# Where do $g=B/(A-C)$ and the real-space kernel of the Moroni–Corradini local-field factor come from?

I am working with the Moroni–Corradini form of the static local-field factor of the homogeneous electron gas,

$$G_+(q)=CQ^2+\frac{BQ^2}{g+Q^2}+\alpha Q^4e^{-\beta Q^2},\qquad Q=\frac{q}{k_F}.$$

It comes with the condition $g=B/(A-C)$, although $A$ appears nowhere in the formula. What are $A$, $B$ and $C$, and why does this condition give the right behaviour at both small and large $q$? And since $G_+$ grows like $Q^2$, how do I transform the exchange-correlation kernel to real space? I would like to see every step, with the factors of $\pi$, and some numbers at the density of sodium, $r_s$ = 3.93.

---

## Answer

The two limits to be met are $G_+\to AQ^2$ at small $q$ and $G_+\to CQ^2+B$ at large $q$. I first obtain these limits, then match the form to them, and then transform it term by term.

### 1. Conventions and premises

Take an unpolarised three-dimensional electron gas of density $n$ at zero temperature, in a homogeneous ground state on a uniform neutralising background. I use Gaussian units (for SI, read $e^2$ as $e^2/4\pi\epsilon_0$), with

$$k_F=(3\pi^2n)^{1/3},\qquad r_s=\frac{1}{a_0}\left(\frac{3}{4\pi n}\right)^{1/3},\qquad a_0=\frac{\hbar^2}{me^2},\qquad v(q)=\frac{4\pi e^2}{q^2}.$$

The ground-state energy per electron is $\varepsilon=t_0+\varepsilon_x+\varepsilon_c$. Here $t_0=3\hbar^2k_F^2/10m$ is the kinetic energy of the ideal gas, $\varepsilon_x=-3e^2k_F/4\pi$ is the Hartree–Fock exchange energy, and the remainder $\varepsilon_c(r_s)$ is the correlation energy. A prime means $d/dr_s$. The Fourier convention is

$$f(r)=\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf r}f(q).$$

A weak static potential energy $\delta V(q)$, equal for both spins, induces a density $\delta n=\chi\,\delta V$. Let $\chi_0$ be the same response function for the ideal gas. The spin-symmetric local-field factor $G_+$ and the kernel $f_{xc}$ are defined by

$$\delta n=\chi_0\left[\delta V+v\,(1-G_+)\,\delta n\right],\qquad f_{xc}(q)=-v(q)\,G_+(q).\tag{1}$$

Dividing by $\chi_0\,\delta n$ gives

$$f_{xc}(q)=\frac{1}{\chi_0(q)}-\frac{1}{\chi(q)}-v(q).\tag{2}$$

The derivation rests on three premises.

**(P1) Long waves.** As $q\to0$ the gas is in local equilibrium: the chemical potential $\mu=d(n\varepsilon)/dn$ of the uniform gas, taken at the local density, plus the external and Hartree potential energies, is constant in space. This is the content of the compressibility sum rule.

**(P2) Short waves.** As $q\to\infty$ the electrons recoil freely. That is, $\chi$ equals the ideal-gas expression evaluated with the momentum distribution of the interacting gas, up to a relative correction of order $q^{-4}$, and it has an expansion in $1/q^2$ through that relative order. This is the content of Holas's large-$q$ expansion.

**(P3) Interpolation.** At all $q$, $G_+$ is represented by the form in the question, with $B>0$, $A>C$, $\alpha>0$ and $\beta>0$.

### 2. Small $q$: the coefficient $A$

Linearising (P1) in $\delta n$ gives

$$\frac{d\mu}{dn}\,\delta n+\delta V+v\,\delta n=0,\qquad\text{so}\qquad -\frac1\chi-v\to\frac{d\mu}{dn}.$$

For the ideal gas the same argument has no Hartree term and gives $-1/\chi_0\to d\mu_0/dn$, with $\mu_0=d(nt_0)/dn$. In (2) the ideal-gas parts cancel, leaving

$$f_{xc}(q\to0)=\frac{d^2}{dn^2}\left[n(\varepsilon_x+\varepsilon_c)\right].\tag{3}$$

For exchange, $n\varepsilon_x\propto n^{4/3}$, so the second derivative is $4\varepsilon_x/9n=-\pi e^2/k_F^2$. For correlation, $r_s\propto n^{-1/3}$ turns $d/dn$ into $-(r_s/3n)\,d/dr_s$, and therefore

$$\frac{d(n\varepsilon_c)}{dn}=\varepsilon_c-\frac{r_s}{3}\varepsilon_c',\qquad \frac{d^2(n\varepsilon_c)}{dn^2}=\frac{r_s^2\varepsilon_c''-2r_s\varepsilon_c'}{9n}.$$

By (1), $G_+=-Q^2k_F^2f_{xc}/4\pi e^2$. Inserting both parts, with $n=k_F^3/3\pi^2$, gives

$$G_+\to AQ^2,\qquad A=\frac14+\frac{\pi}{12e^2k_F}\left(2r_s\varepsilon_c'-r_s^2\varepsilon_c''\right).\tag{4}$$

### 3. Large $q$: the coefficients $C$ and $B$

Write $E_k=\hbar^2k^2/2m$. The ideal-gas (Lindhard) expression for the static response is

$$\chi_0=-2n\left\langle\frac{1}{E_{|\mathbf k+\mathbf q|}-E_k}\right\rangle=-\frac{2n}{E_q}\left\langle\frac{1}{1+2\,\mathbf k\cdot\mathbf q/q^2}\right\rangle,$$

where the brackets denote a principal-value average over the momentum distribution, normalised to one electron. By (P2) the same expression, averaged over the interacting distribution, gives $\chi$ to the order needed.

Expand the fraction as a geometric series. The distribution is isotropic, so odd powers of $\mathbf k\cdot\mathbf q$ average to zero and $\langle(\mathbf k\cdot\mathbf q)^2\rangle=q^2\langle k^2\rangle/3$. Hence

$$\chi=-\frac{2n}{E_q}\left[1+\frac{4\langle k^2\rangle}{3q^2}+O(q^{-4})\right].$$

Inverting, and introducing the kinetic energy per electron $t=\hbar^2\langle k^2\rangle/2m$, gives

$$\frac1\chi=-\frac{E_q}{2n}+\frac{2t}{3n}+O(q^{-2}).$$

The same relation holds for $\chi_0$ with $t_0$ in place of $t$. The terms that grow as $q^2$ cancel in (2), and $v$ is itself of order $q^{-2}$. With the correlation kinetic energy $t_c=t-t_0$,

$$f_{xc}(q)=-\frac{2t_c}{3n}-\frac{4\pi e^2B}{q^2}+o(q^{-2}).\tag{5}$$

This equation defines $B$: it collects all terms of order $q^{-2}$, and its value enters the fit as a parameter.

The energy $t_c$ follows from $\varepsilon_c$. The mass appears in the Hamiltonian through the factor $1/m$ of the kinetic term, so the Hellmann–Feynman theorem gives $t=-m\,\partial\varepsilon/\partial m$ at fixed $n$ and $e^2$. By dimensional analysis, $\varepsilon$ is $me^4/\hbar^2$ times a function of $r_s$, and $r_s\propto m$ at fixed $n$. Thus $t=-(\varepsilon+r_s\varepsilon')$. In this expression the part $t_0\propto r_s^{-2}$ returns $t_0$, and the part $\varepsilon_x\propto r_s^{-1}$ returns zero, so

$$t_c=-\left(\varepsilon_c+r_s\varepsilon_c'\right).\tag{6}$$

Multiplying (5) by $-q^2/4\pi e^2$ and using $n=k_F^3/3\pi^2$ again gives

$$G_+\to CQ^2+B,\qquad C=\frac{k_F^2\,t_c}{6\pi e^2n}=\frac{\pi t_c}{2e^2k_F}.\tag{7}$$

Among momentum distributions of density $n$ with occupations between 0 and 1, the filled Fermi sphere has the least kinetic energy. Therefore $t_c\ge0$ and $C\ge0$.

### 4. Matching the form to both limits

At large $Q$ the Gaussian term falls faster than any power, because $\beta>0$. The rational term equals $B-Bg/(g+Q^2)$, so

$$G_+=CQ^2+B-\frac{Bg}{Q^2}+O(Q^{-4}).$$

This agrees with (7) for any $g$. At small $Q$, expanding the rational and Gaussian terms gives

$$G_+=\left(C+\frac Bg\right)Q^2+\left(\alpha-\frac{B}{g^2}\right)Q^4+O(Q^6).$$

Agreement with (4) requires $C+B/g=A$, that is,

$$\boxed{\,g=\frac{B}{A-C}\,}\tag{8}$$

So $A$ enters the formula through $g$. The inequalities in (P3) make $g$ positive, and the form then has no pole at real $Q$. The parameters $\alpha$ and $\beta$ appear in neither matching condition, so they can shape the curve at intermediate $Q$ without changing $A$, $B$ or $C$.

### 5. Transforming to real space

By (1), the kernel belonging to the fit is

$$f_{xc}(q)=-\frac{4\pi e^2}{k_F^2}\left[C+\frac{B}{g+Q^2}+\alpha Q^2e^{-\beta Q^2}\right].$$

The factor $1/q^2$ of the Coulomb interaction has turned the growing term of $G_+$ into a constant, whose transform exists as a distribution. Put $\mathbf x=k_F\mathbf r$, so that $\mathbf q\cdot\mathbf r=\mathbf Q\cdot\mathbf x$ and $d^3q=k_F^3\,d^3Q$. Then

$$f_{xc}(r)=-4\pi e^2k_F\int\frac{d^3Q}{(2\pi)^3}\,e^{i\mathbf Q\cdot\mathbf x}\left[C+\frac{B}{g+Q^2}+\alpha Q^2e^{-\beta Q^2}\right].\tag{9}$$

**The constant.** The transform of 1 is $\delta^3(\mathbf x)=\delta^3(\mathbf r)/k_F^3$. This term contributes $-(4\pi e^2C/k_F^2)\,\delta^3(\mathbf r)$.

**The rational term.** Start from the Yukawa function with $\kappa>0$ and transform it forwards. The angular integral gives $4\pi\sin(Qx)/Qx$, so

$$\int d^3x\,e^{-i\mathbf Q\cdot\mathbf x}\,\frac{e^{-\kappa x}}{4\pi x}=\frac1Q\int_0^\infty e^{-\kappa x}\sin Qx\,dx=\frac1Q\,\mathrm{Im}\,\frac{1}{\kappa-iQ}=\frac{1}{\kappa^2+Q^2}.$$

Since $g>0$, we may set $\kappa=\sqrt g$. By Fourier inversion, $1/(g+Q^2)$ transforms to $e^{-\sqrt g\,x}/4\pi x$. With the prefactor of (9) and $x=k_Fr$, this term contributes $-e^2B\,e^{-\sqrt g\,k_Fr}/r$.

**The Gaussian term.** The transform of $e^{-\beta Q^2}$ factorises into three Cartesian integrals. Completing the square in each gives a factor $(4\pi\beta)^{-1/2}e^{-x_j^2/4\beta}$, so

$$\int\frac{d^3Q}{(2\pi)^3}\,e^{i\mathbf Q\cdot\mathbf x}\,e^{-\beta Q^2}=\frac{e^{-x^2/4\beta}}{(4\pi\beta)^{3/2}}.$$

Now apply $-\partial/\partial\beta$, which brings down $Q^2$ on the left. Differentiation under the integral is allowed because the differentiated integrand has an integrable Gaussian bound for $\beta$ in a neighbourhood of any positive value. The result is

$$\int\frac{d^3Q}{(2\pi)^3}\,e^{i\mathbf Q\cdot\mathbf x}\,Q^2e^{-\beta Q^2}=\left(\frac{3}{2\beta}-\frac{x^2}{4\beta^2}\right)\frac{e^{-x^2/4\beta}}{(4\pi\beta)^{3/2}}=\frac{3-x^2/2\beta}{16\pi^{3/2}\beta^{5/2}}\,e^{-x^2/4\beta}.$$

Multiplying by $-4\pi e^2k_F\alpha$ and adding the other two contributions gives the kernel:

$$\boxed{\,\frac{f_{xc}(r)}{e^2}=-\frac{4\pi C}{k_F^2}\,\delta^3(\mathbf r)-B\,\frac{e^{-\sqrt g\,k_Fr}}{r}+\frac{\alpha k_F}{4\sqrt\pi\,\beta^{5/2}}\left(\frac{k_F^2r^2}{2\beta}-3\right)e^{-k_F^2r^2/4\beta}\,}\tag{10}$$

It holds for static linear response of the unpolarised gas at zero temperature, under (P1)–(P3).

### 6. Two consequences

**The volume integral.** The contact term of (10) integrates to $-4\pi e^2C/k_F^2$. The Yukawa term gives

$$-4\pi e^2B\int_0^\infty r\,e^{-\sqrt g\,k_Fr}\,dr=-\frac{4\pi e^2B}{g\,k_F^2}.$$

The mean of $x^2$ under the three-dimensional weight $e^{-x^2/4\beta}$ is $6\beta$, so the factor $x^2/2\beta-3$ averages to zero and the Gaussian term contributes nothing. With (8),

$$\int d^3r\,f_{xc}(r)=-\frac{4\pi e^2}{k_F^2}\left(C+\frac Bg\right)=-\frac{4\pi e^2A}{k_F^2}.\tag{11}$$

This reproduces the long-wave limit (3). The contact term carries the fraction $C/A$ of the integral, and the Yukawa term carries the rest.

**The sign.** The Yukawa term is negative at every $r>0$. The Gaussian term is negative for $x<x_0=\sqrt{6\beta}$ and positive beyond, so the kernel is negative for $0<x\le x_0$. For $x>x_0$, the ratio of the Gaussian term to the magnitude of the Yukawa term is a positive constant times

$$\rho(x)=x\,(x-x_0)(x+x_0)\,e^{\sqrt g\,x-x^2/4\beta}.$$

This function tends to zero both as $x\to x_0$ and as $x\to\infty$, and

$$\frac{d^2\ln\rho}{dx^2}=-\frac1{x^2}-\frac1{(x-x_0)^2}-\frac1{(x+x_0)^2}-\frac1{2\beta}<0.$$

The ratio therefore has a single maximum and passes through 1 at most twice. The kernel is positive in at most one spherical shell, and it is negative at large distance.

### 7. Numbers at the density of sodium

Take the uniform gas at $r_s$ = 3.93, where $k_F$ = 0.923 Å⁻¹. The remaining inputs are assumed, so the results belong to this model gas. For the correlation energy, assume

$$\varepsilon_c=-a\,\frac{e^2}{a_0}\ln D,\qquad D=1+\frac{b}{r_s}+\frac{b}{r_s^2},$$

with assumed parameters $a$ = 0.0155 and $b$ = 20. Writing $P=b/r_s+2b/r_s^2$ and $S=2b/r_s+6b/r_s^2$, its derivatives are

$$r_s\varepsilon_c'=a\,\frac{e^2}{a_0}\,\frac PD,\qquad r_s^2\varepsilon_c''=-a\,\frac{e^2}{a_0}\left(\frac SD-\frac{P^2}{D^2}\right).$$

This gives $\varepsilon_c$ = −0.843 eV, $r_s\varepsilon_c'$ = 0.439 eV and $r_s^2\varepsilon_c''$ = −0.569 eV. Equation (6) then gives $t_c$ = 0.405 eV, and (4) and (7) give $A$ = 0.278 and $C$ = 0.0478, so that $A>C$ as (P3) requires.

With an assumed $B$ = 0.9, equation (8) gives $g$ = 3.90. For the two shape parameters, assume

$$\alpha=\frac{c_1}{r_s^{1/4}}\,\frac{A}{Bg},\qquad \beta=\frac{c_2}{Bg},$$

with assumed coefficients $c_1$ = 1.5 and $c_2$ = 1.2. Then $\alpha$ = 0.0845 and $\beta$ = 0.342.

As $Q$ increases, with these parameters held fixed at $r_s$ = 3.93, the plotted $G_+$ passes from $AQ^2$ to $CQ^2+B$. By (8) the two limiting curves cross at $Q=\sqrt g$ = 1.98, so $g$ sets where one regime gives way to the other. Leaving out the Gaussian term lowers the curve around this crossover but changes neither limit.

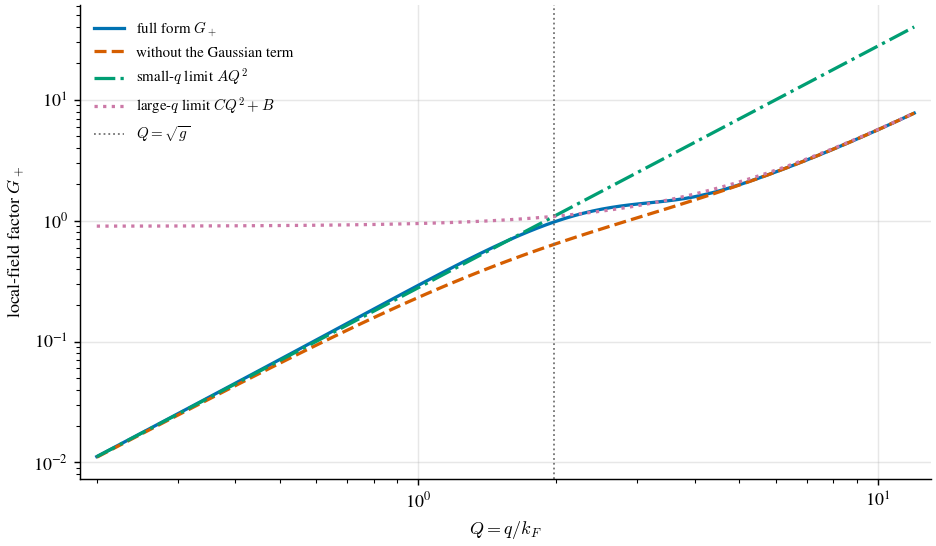

In (10), the coefficient of $\delta^3(\mathbf r)$ in $f_{xc}$ is −10.2 eV Å³. This is 17.2% of the volume integral (11), which equals −59.2 eV Å³. The Yukawa term decays over $1/(\sqrt g\,k_F)$ = 0.549 Å, and the Gaussian term changes sign at $x_0/k_F$ = 1.55 Å. Away from the origin the terms of $f_{xc}$ are:

| $k_Fr$ | $r$ (Å) | Yukawa term (eV) | Gaussian term (eV) | $f_{xc}$ (eV) |
|---|---|---|---|---|
| 1/2 | 0.542 | −8.91 | −5.09 | −14.0 |
| 1 | 1.08 | −1.66 | −1.72 | −3.37 |
| 2 | 2.17 | −0.115 | 0.355 | 0.240 |
| 3 | 3.25 | −0.0106 | 0.0326 | 0.0220 |

The last two rows are positive, so the shell allowed by Section 6 exists for these parameters. Solving $f_{xc}(r)=0$ locates its edges: the model kernel is positive between $r$ = 1.77 Å and $r$ = 3.92 Å, and negative at smaller and larger distances.